# Equivalence of a k-mesh to a supercell with twisted boundary conditions

A uniform $N_1\times N_2\times N_3$ mesh of wave vectors for a primitive cell and a single wave vector for the $N_1\times N_2\times N_3$ supercell describe the same one-electron states. The offset of the mesh from $\Gamma$ fixes the phase that these states acquire across the supercell.

## Conventions and premises

The primitive vectors $\mathbf a_i$ ($i=1,2,3$) span a cell $C$ of volume $\Omega$, and the reciprocal vectors obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Integer combinations of the $\mathbf a_i$ are written $\mathbf R$, and those of the $\mathbf b_i$ are written $\mathbf G$. For positive integers $N_i$ the vectors $\mathbf L_i=N_i\mathbf a_i$ span the supercell $S$. It consists of $N=N_1N_2N_3$ copies of $C$, displaced by the set $\mathcal R$ of vectors $\sum_i l_i\mathbf a_i$ with $l_i=0,\dots,N_i-1$. The lattice vectors of the supercell are $\mathbf L=\sum_i p_i\mathbf L_i$ and its reciprocal lattice vectors are $\mathbf Q=\sum_i q_i\mathbf b_i/N_i$, with integers $p_i$ and $q_i$. Units are SI, and $e$ is the elementary charge.

**The mesh calculation**, marked by a subscript $C$, uses the spaces $\mathcal B_{\mathbf k}$ of Bloch functions,

$$\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r),\tag{1}$$

normalised over $C$. The vectors $\mathbf k$ and $\mathbf k+\mathbf G$ define the same space. The mesh consists of the $N$ points

$$\mathbf k_m=\mathbf k_0+\sum_i\frac{m_i}{N_i}\mathbf b_i,\qquad m_i=0,\dots,N_i-1,\tag{2}$$

each of weight $1/N$, where $m$ stands for the triple $(m_1,m_2,m_3)$. It is called $\Gamma$-centred when $\mathbf k_0=0$.

**The supercell calculation**, marked by a subscript $S$, uses the space $\mathcal H_\theta$ of functions normalised over $S$ that obey the twisted boundary conditions

$$\Psi(\mathbf r+\mathbf L_i)=e^{i\theta_i}\Psi(\mathbf r),\qquad\theta_i=\mathbf k_0\cdot\mathbf L_i.\tag{3}$$

Three premises are used.

**P1. Periodic Hamiltonian.** Both calculations use the same spin-independent operator $h=-\hbar^2\nabla^2/2m_e+v(\mathbf r)+\hat v_{\rm nl}$. The local potential $v$ and the nonlocal pseudopotential $\hat v_{\rm nl}$, which may be absent, commute with every translation $\mathbf R$. On each of the spaces above, $h$ is self-adjoint and bounded below, with discrete eigenvalues and a complete set of eigenfunctions.

**P2. Occupation by energy.** An orbital of energy $\varepsilon$ holds $2f(\varepsilon)$ electrons. At nonzero temperature $f$ is the Fermi–Dirac function. At zero temperature it is 1 below the chemical potential $\mu$, 0 above it, and one common fraction for all states at $\mu$. The temperature is the same in both calculations, and there are $Z$ electrons per primitive cell.

**P3. Energy functional.** For a cell $D$, which is $C$ or $S$, the total energy is the Kohn–Sham expression

$$E_D=E_D^{\rm band}+\int_D(v_{\rm ion}-v)\rho\,d^3r+E_D^{\rm H}+E_D^{\rm xc}+E_D^{\rm ii}.\tag{4}$$

Here $\rho$ is the electron number density and $E^{\rm band}$ the occupied eigenvalue sum, so that $E^{\rm band}-\int v\rho\,d^3r$ is the kinetic plus nonlocal energy. The last three terms are the Hartree, exchange–correlation and ion–ion energies. The exchange–correlation functional is local or semilocal. The ions and their local potential $v_{\rm ion}$ have the primitive periodicity, and the cell is neutral. Both calculations omit the zero-wave-vector Coulomb terms and use the same mean value of $v_{\rm ion}$.

## Statement

Let $\varepsilon_{\nu m}$ and $\psi_{\nu m}$ be the eigenvalues and orthonormal eigenfunctions of $h$ in $\mathcal B_{\mathbf k_m}$, with band index $\nu$, and let $f_{\nu m}=f(\varepsilon_{\nu m})$.

**(a) Spectrum.** Under P1 the spectrum of the twisted supercell is the collection of all $\varepsilon_{\nu m}$, multiplicities included. The functions $\psi_{\nu m}/\sqrt N$ form an orthonormal eigenbasis of $\mathcal H_\theta$.

**(b) Density.** Under P1 and P2 the two densities agree and have the primitive periodicity:

$$\rho_S(\mathbf r)=\rho_C(\mathbf r)=\frac2N\sum_{\nu,m}f_{\nu m}|\psi_{\nu m}(\mathbf r)|^2.\tag{5}$$

**(c) Energy.** Under P1 and P2 the band energies per primitive cell agree, and with P3 so do the total energies:

$$\frac{E_S^{\rm band}}N=E_C^{\rm band}=\frac2N\sum_{\nu,m}f_{\nu m}\varepsilon_{\nu m},\qquad\frac{E_S}N=E_C.\tag{6}$$

The self-consistent densities of the mesh calculation coincide with those self-consistent densities of the supercell that have the primitive periodicity.

**(d) Plane waves.** Parts (a) to (c) hold in a finite plane-wave basis when both calculations use the same kinetic-energy cutoff.

**(e) Special shifts.** A $\Gamma$-centred mesh corresponds to the periodic supercell, that is, to the supercell at $\Gamma$. A shift by half a mesh step along $\mathbf b_i$ makes the supercell antiperiodic along $\mathbf L_i$.

**(f) Sampling error.** If $F(\mathbf k)=\sum_{\mathbf R}F_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$ converges absolutely, its mesh average is

$$\frac1N\sum_mF(\mathbf k_m)=F_{\mathbf 0}+\sum_{\mathbf L\ne0}F_{\mathbf L}\,e^{i\mathbf k_0\cdot\mathbf L},\tag{7}$$

where $F_{\mathbf 0}$ is the Brillouin-zone average of $F$.

## Proof

### Step 1. Two lattice sums

For an integer $q$ put $w=e^{2\pi iq/N_i}$. If $N_i$ divides $q$, then $w=1$ and $\sum_{l=0}^{N_i-1}w^l=N_i$. Otherwise the geometric sum is $(1-w^{N_i})/(1-w)=0$, because $w^{N_i}=1$. The phase $\mathbf Q\cdot\mathbf R=2\pi\sum_iq_il_i/N_i$ is a sum over the three directions, so a sum over $\mathcal R$ or over the mesh factorises into three such geometric sums. This gives

$$\sum_{\mathbf R\in\mathcal R}e^{i\mathbf Q\cdot\mathbf R}=\begin{cases}N&\text{if }\mathbf Q\text{ is a vector }\mathbf G,\\0&\text{otherwise,}\end{cases}\tag{8}$$

$$\sum_me^{i\mathbf k_m\cdot\mathbf R}=\begin{cases}Ne^{i\mathbf k_0\cdot\mathbf R}&\text{if }\mathbf R\text{ is a vector }\mathbf L,\\0&\text{otherwise.}\end{cases}\tag{9}$$

### Step 2. The twist selects the mesh

By (1), a Bloch function is multiplied by $e^{i\mathbf k\cdot\mathbf L_i}$ under the translation $\mathbf L_i$. It therefore satisfies (3) if and only if $(\mathbf k-\mathbf k_0)\cdot\mathbf L_i$ is a multiple of $2\pi$ for each $i$. Writing $\mathbf k-\mathbf k_0=\sum_i\kappa_i\mathbf b_i$ turns this product into $2\pi N_i\kappa_i$, so $N_i\kappa_i$ must be an integer. Changing $\kappa_i$ by 1 adds a reciprocal lattice vector and gives the same space. The distinct solutions are thus the $N$ points (2), and each $\mathcal B_{\mathbf k_m}$ is contained in $\mathcal H_\theta$.

### Step 3. The Bloch spaces fill the supercell space

For any $\Psi$ in $\mathcal H_\theta$ define

$$\Psi_m(\mathbf r)=\frac1N\sum_{\mathbf R\in\mathcal R}e^{-i\mathbf k_m\cdot\mathbf R}\,\Psi(\mathbf r+\mathbf R).\tag{10}$$

A term of this sum is unchanged when $\mathbf R$ is replaced by $\mathbf R+\mathbf L_i$, since the exponential gains $e^{-i\theta_i}$ and the function gains $e^{i\theta_i}$. The sum may therefore run over any displaced copy $\mathcal R+\mathbf R'$ of the set, with $\mathbf R'$ a lattice vector. Substituting $\mathbf R''=\mathbf R+\mathbf R'$ gives

$$\Psi_m(\mathbf r+\mathbf R')=\frac{e^{i\mathbf k_m\cdot\mathbf R'}}N\sum_{\mathbf R''}e^{-i\mathbf k_m\cdot\mathbf R''}\Psi(\mathbf r+\mathbf R'')=e^{i\mathbf k_m\cdot\mathbf R'}\Psi_m(\mathbf r),$$

so $\Psi_m$ lies in $\mathcal B_{\mathbf k_m}$. Now sum (10) over $m$. The set $\mathcal R$ contains one supercell lattice vector, $\mathbf R=0$, and (9) removes all other terms. Hence $\sum_m\Psi_m=\Psi$: every twisted function is a sum of Bloch functions on the mesh.

For $\phi$ in $\mathcal B_{\mathbf k_m}$ and $\chi$ in $\mathcal B_{\mathbf k_{m'}}$, split the supercell into its $N$ primitive cells and use (1):

$$\int_S\phi^*\chi\,d^3r=\sum_{\mathbf R\in\mathcal R}e^{i(\mathbf k_{m'}-\mathbf k_m)\cdot\mathbf R}\int_C\phi^*\chi\,d^3r=N\delta_{mm'}\int_C\phi^*\chi\,d^3r.\tag{11}$$

The last equality is (8), because the difference of two distinct mesh points is a vector $\mathbf Q$ but not a vector $\mathbf G$. The space $\mathcal H_\theta$ is therefore the orthogonal direct sum of the $N$ spaces $\mathcal B_{\mathbf k_m}$.

### Step 4. Spectrum

By P1, $h$ commutes with lattice translations, so $h\psi$ obeys (1) with the same $\mathbf k$ as $\psi$. Equation (11) then shows that $h$ has no matrix element between different mesh points. Within one block its eigenfunctions are the $\psi_{\nu m}$, which are complete in $\mathcal B_{\mathbf k_m}$. By (11) the functions $\psi_{\nu m}/\sqrt N$ are orthonormal over $S$, and by Step 3 they are complete in $\mathcal H_\theta$. The supercell thus has the eigenvalues $\varepsilon_{\nu m}$ and no others, which proves (a).

### Step 5. Density

Label the supercell eigenstates $\Phi_\alpha$ and their energies $\varepsilon_\alpha$. The electron number is fixed in the two calculations by

$$2\sum_\alpha f(\varepsilon_\alpha)=NZ,\qquad\frac2N\sum_{\nu,m}f(\varepsilon_{\nu m})=Z.$$

By (a) these are the same equation, so they give the same occupations.

Within a degenerate level the $\Phi_\alpha$ may mix different mesh points. In general $\Phi_\alpha=\sum_\beta U_{\beta\alpha}\phi_\beta$, where the $\phi_\beta$ are the functions $\psi_{\nu m}/\sqrt N$ of that level and $U$ is unitary. Then

$$\sum_\alpha|\Phi_\alpha|^2=\sum_{\beta,\gamma}\Big(\sum_\alpha U_{\beta\alpha}U^*_{\gamma\alpha}\Big)\phi_\beta\phi_\gamma^*=\sum_\beta|\phi_\beta|^2.$$

By P2 all states of the level carry the same $f$, so the density $\rho_S=2\sum_\alpha f(\varepsilon_\alpha)|\Phi_\alpha|^2$ does not depend on $U$. Evaluating it in the Bloch basis gives (5), with the mesh weight $1/N$ arising as the square of the normalisation factor. Each $|\psi_{\nu m}|^2$ is lattice-periodic by (1), which completes (b).

### Step 6. Energy

The band energy $E_S^{\rm band}=2\sum_\alpha f(\varepsilon_\alpha)\varepsilon_\alpha$ equals $NE_C^{\rm band}$ by (a) and the equality of the occupations. The remaining terms of (4) are taken in turn.

*Local terms.* The function $(v_{\rm ion}-v)\rho$ is lattice-periodic. So is the exchange–correlation energy density, which is built from $\rho$ and its derivatives at one point. The integral of each over $S$ is $N$ times its integral over $C$.

*Hartree term.* Define the Fourier coefficients as cell averages of $\rho\,e^{-i\mathbf Q\cdot\mathbf r}$. Splitting $S$ into primitive cells gives

$$\tilde\rho_S(\mathbf Q)=\frac1N\sum_{\mathbf R\in\mathcal R}e^{-i\mathbf Q\cdot\mathbf R}\;\frac1\Omega\int_C\rho\,e^{-i\mathbf Q\cdot\mathbf r}d^3r.$$

By (8) this equals $\tilde\rho_C(\mathbf G)$ at $\mathbf Q=\mathbf G$ and vanishes at all other $\mathbf Q$. Therefore

$$E_S^{\rm H}=\frac{e^2N\Omega}{2\epsilon_0}\sum_{\mathbf Q\ne0}\frac{|\tilde\rho_S(\mathbf Q)|^2}{Q^2}=N\,\frac{e^2\Omega}{2\epsilon_0}\sum_{\mathbf G\ne0}\frac{|\tilde\rho_C(\mathbf G)|^2}{G^2}=NE_C^{\rm H}.$$

*Ion–ion term.* For point charges $z_se$ at positions $\boldsymbol\tau_s$ in a neutralising background, the Ewald sum with splitting parameter $\eta$ is

$$\frac{4\pi\epsilon_0}{e^2}E_C^{\rm ii}=\frac12\sum_{s,s',\mathbf R}z_sz_{s'}\frac{\operatorname{erfc}(\eta d)}d+\frac{2\pi}\Omega\sum_{\mathbf G\ne0}\frac{|A(\mathbf G)|^2}{G^2}e^{-G^2/4\eta^2}-\frac\eta{\sqrt\pi}\sum_sz_s^2-\frac{\pi Z^2}{2\eta^2\Omega}.$$

Here $d=|\boldsymbol\tau_s-\boldsymbol\tau_{s'}-\mathbf R|$, terms with $d=0$ are omitted, $A(\mathbf G)=\sum_sz_se^{-i\mathbf G\cdot\boldsymbol\tau_s}$, and $\sum_sz_s=Z$. Apply the same formula to the supercell with the same $\eta$. The first and third terms run over $N$ times as many ions with unchanged surroundings, so they gain a factor $N$. By (8) the structure factor becomes $NA(\mathbf G)$ at $\mathbf Q=\mathbf G$ and zero elsewhere, while the volume becomes $N\Omega$, so the second term gains $N^2/N$. The fourth term also gains $N^2/N$, because $Z$ becomes $NZ$.

Every term of (4) is thus $N$ times larger in the supercell, which proves (6).

### Step 7. Self-consistency

Take an input density with the primitive periodicity. Its Hartree potential has the coefficients $e^2\tilde\rho(\mathbf G)/(\epsilon_0G^2)$ in both calculations, by Step 6. Its exchange–correlation potential is also lattice-periodic and the same in both. The sum of these two potentials and $v_{\rm ion}$ is a potential $v$ that satisfies P1, and (b) then gives equal, lattice-periodic output densities. The two calculations therefore define the same map from input to output on lattice-periodic densities, and they have the same fixed points among these densities. This completes (c). A supercell solution whose density lacks the primitive periodicity has no counterpart on the mesh, since the density (5) has that periodicity.

### Step 8. Finite plane-wave basis

The plane waves that obey (3) have wave vectors $\mathbf k_0+\mathbf Q$. Division with remainder writes each integer $q_i$ in one way as $q_i=m_i+N_ig_i$ with $0\le m_i<N_i$. Hence

$$\mathbf k_0+\mathbf Q=\mathbf k_m+\mathbf G,\qquad\mathbf G=\sum_ig_i\mathbf b_i,$$

is a one-to-one correspondence between the vectors $\mathbf Q$ and the pairs $(m,\mathbf G)$. The cutoff conditions $\hbar^2|\mathbf k_0+\mathbf Q|^2/2m_e\le E_{\rm cut}$ and $\hbar^2|\mathbf k_m+\mathbf G|^2/2m_e\le E_{\rm cut}$ then select the same plane waves. By Step 4 the supercell matrix, ordered by $m$, is block diagonal. By (11) its blocks are the matrices of the mesh calculation. Steps 4 to 7 apply to these finite blocks, which proves (d).

### Step 9. Special shifts

Measure the offset in mesh steps, $\mathbf k_0=\sum_i\sigma_i\mathbf b_i/N_i$. Equation (3) then gives $\theta_i=2\pi\sigma_i$. For $\sigma_i=0$ the supercell is periodic along $\mathbf L_i$. For $\sigma_i=1/2$ it obeys $\Psi(\mathbf r+\mathbf L_i)=-\Psi(\mathbf r)$, which proves (e).

The Monkhorst–Pack mesh is defined by the coordinates $(2r-N_i-1)/2N_i$ along $\mathbf b_i$, with $r=1,\dots,N_i$. In mesh steps these are $r-(N_i+1)/2$, which are integers for odd $N_i$ and half-integers for even $N_i$. This mesh therefore represents a supercell that is periodic along directions with odd $N_i$ and antiperiodic along directions with even $N_i$.

### Step 10. Sampling error

Insert the Fourier series of $F$ into the mesh average and exchange the sums, as absolute convergence permits. Equation (9) removes every term whose $\mathbf R$ is not a supercell lattice vector and leaves (7), which proves (f). The phase of the term $\mathbf L=\sum_ip_i\mathbf L_i$ is $\sum_ip_i\theta_i$. Averaging each $\theta_i$ over an interval of length $2\pi$ therefore removes all terms with $\mathbf L\ne0$. The twist average of the mesh average of a fixed function $F$ is its Brillouin-zone average, for any supercell size.

## Illustration: hydrogen rings of $4n$ and $4n+2$ sites

### Model and spectrum

Model a hydrogen chain of spacing $a$ by one orthonormal orbital and one electron per atom. The on-site energy is zero, and the nearest-neighbour matrix element is $-t$, with an assumed value $t$ = 2.5 eV. The electrons do not interact and the temperature is zero, so the energy is the band energy. All numbers below belong to this model. Steps 1 to 5 and Step 10 carry over to one dimension with sums over sites in place of integrals.

A ring is a supercell of an even number $N\ge4$ of sites, with amplitudes $c_j$ that obey

$$(Hc)_j=-t(c_{j+1}+c_{j-1}),\qquad c_{j+N}=e^{i\theta}c_j.$$

For $j=0,\dots,N-1$ this is an $N\times N$ matrix with $-t$ between neighbours and the corner elements $H_{N-1,0}=-te^{i\theta}$ and $H_{0,N-1}=-te^{-i\theta}$. The antiperiodic ring thus has one bond of reversed sign. Substituting $c_j=e^{ikaj}/\sqrt N$ gives the band $\varepsilon(k)=-2t\cos ka$, and by (a) the eigenvalues of the ring are

$$\varepsilon_m=-2t\cos\frac{\theta+2\pi m}N,\qquad m=0,\dots,N-1.\tag{12}$$

Replacing $m$ by $m+N/2$ reverses the sign of $\varepsilon_m$, so $\mu=0$ gives one electron per site at every twist. The mesh contains the Fermi points $ka=\pm\pi/2$ when $\theta\equiv N\pi/2\pmod{2\pi}$. This happens at $\theta=0$ for $N=4n$ and at $\theta=\pi$ for $N=4n+2$, with $n$ a positive integer. In these open-shell cases two electrons share two orbitals of zero energy, and P2 assigns $f=1/2$ to each.

### Energy and gap

Let $\theta_c=\pi$ for $N=4n$ and $\theta_c=0$ for $N=4n+2$. Write $\theta=\theta_c+\delta$ with $|\delta|\le\pi$. The $M=N/2$ lowest orbitals have $ka=(\delta+2\pi l)/N$, where $l$ runs in unit steps from $-(M-1)/2$ to $(M-1)/2$. The values of $l$ are half-integers for $N=4n$, which accounts for $\theta_c=\pi$. The geometric sum over this symmetric range is

$$\sum_le^{2\pi il/N}=\frac{\sin(M\pi/N)}{\sin(\pi/N)}=\frac1{\sin(\pi/N)}.$$

Multiplying by $e^{i\delta/N}$ and taking the real part gives the sum of $\cos ka$. With two electrons per orbital the energy per site is

$$\bar E_N(\delta)=-\frac{4t}N\,\frac{\cos(\delta/N)}{\sin(\pi/N)}.\tag{13}$$

This includes $|\delta|=\pi$, since the half-occupied orbitals have zero energy. The highest of the $M$ orbitals has $|k|a=\pi/2-(\pi-|\delta|)/N$, and the next level lies at the opposite energy. The gap between them is

$$\Delta=4t\sin\frac{\pi-|\delta|}N.\tag{14}$$

For $N\to\infty$, (13) tends to $\bar E_\infty=-4t/\pi$. With $x=\pi/N$, the closed shell ($\delta=0$) has the energy $\bar E_\infty\,x/\sin x$ and the open shell ($|\delta|=\pi$) has $\bar E_\infty\,x\cot x$. Since $x\cot x<1<x/\sin x$ for $0<x<\pi/2$, closed shells lie below the limit and open shells above it. Expanding the sine and cosine in (13) gives

$$\bar E_N(\delta)=-\frac{4t}\pi\left[1+\frac{\pi^2-3\delta^2}{6N^2}+O(N^{-4})\right],\tag{15}$$

so the term of order $N^{-2}$ vanishes at $|\delta|=\pi/\sqrt3$.

The alternation between the two ring families also follows from (7). The energy per site is the mesh average of $F(k)=-4t\max(\cos ka,0)$, whose Fourier coefficient at the distance $ja$, for even $j$, is

$$F_j=-\frac{2t}\pi\int_{-\pi/2}^{\pi/2}\cos y\,\cos jy\,dy=\frac{4t}\pi\,\frac{(-1)^{j/2}}{j^2-1}.$$

The coefficients at odd $|j|>1$ vanish, so the series converges absolutely. Combining the terms $j=\pm pN$ in (7) gives

$$\bar E_N=-\frac{4t}\pi+\frac{8t}\pi\sum_{p=1}^\infty\frac{(-1)^{pN/2}\cos p\theta}{p^2N^2-1}.\tag{16}$$

The factor $(-1)^{pN/2}$ is 1 for $N=4n$ and $(-1)^p$ for $N=4n+2$. A half-step shift supplies another factor $(-1)^p$ and so exchanges the sign patterns of the two families.

### Numbers for $n=2$

The limit is $\bar E_\infty$ = -3.1831 eV per site. In the table, the ring energy comes from diagonalising the $N\times N$ matrix, and the mesh energy from summing the band (12) of the one-atom cell. Both are per site.

| $N$ | $\theta$ | Shell | Ring (eV) | Mesh (eV) | $\bar E_N-\bar E_\infty$ (meV) | Gap (eV) |
|---|---|---|---|---|---|---|
| 8 | $0$ | open | -3.0178 | -3.0178 | 165.3 | 0 |
| 8 | $\pi$ | closed | -3.2664 | -3.2664 | -83.3 | 3.827 |
| 10 | $0$ | closed | -3.2361 | -3.2361 | -53.0 | 3.090 |
| 10 | $\pi$ | open | -3.0777 | -3.0777 | 105.4 | 0 |

Ring and mesh agree in each row, as (6) requires. At $\delta=\pi/\sqrt3$, (13) puts the ring of 8 sites 0.29 meV per site from the limit, less than a hundredth of its deviation under either periodic or antiperiodic conditions.

The two rings exchange roles between $\theta=0$ and $\theta=\pi$: the energy of each has a smooth minimum below the limit at its closed shell and a cusp above the limit at its open shell. The curves show $\bar E_N-\bar E_\infty$ from (13) against the twist for $N=8$ and $N=10$ at $t$ = 2.5 eV, and the points are the diagonalised rings of the table. Each curve averages to zero over a full period of the twist, as Step 10 requires.

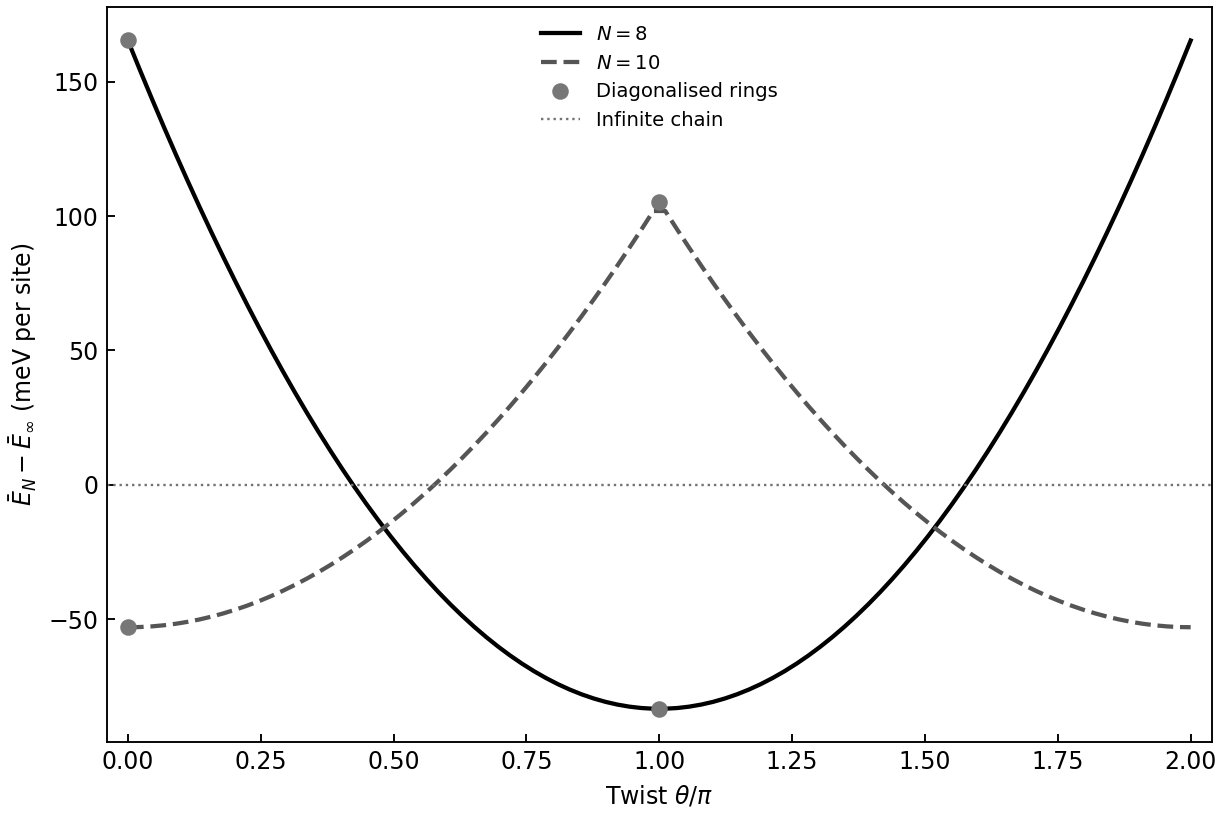

Each Bloch orbital has $|c_j|^2=1/N$, so by (5) every ring in the table has one electron on each site. The periodic ring of $4n$ sites shows that this conclusion needs P2. Place both electrons of its zero-energy level in the real eigenvector $c_j=\sqrt{2/N}\cos(\pi j/2)$ and leave the other orbital of that level empty. The energy is unchanged, but the site occupations become

$$\rho_j=\frac{N-2}N+\frac4N\cos^2\frac{\pi j}2=1+\frac2N(-1)^j.$$

For $N=8$ they alternate between 1.25 and 0.750, a density of period $2a$ that no occupation of the Bloch orbitals of the one-atom cell produces. Sharing the two electrons equally between the two zero-energy orbitals, as P2 prescribes, restores $\rho_j=1$ and the equality with the mesh.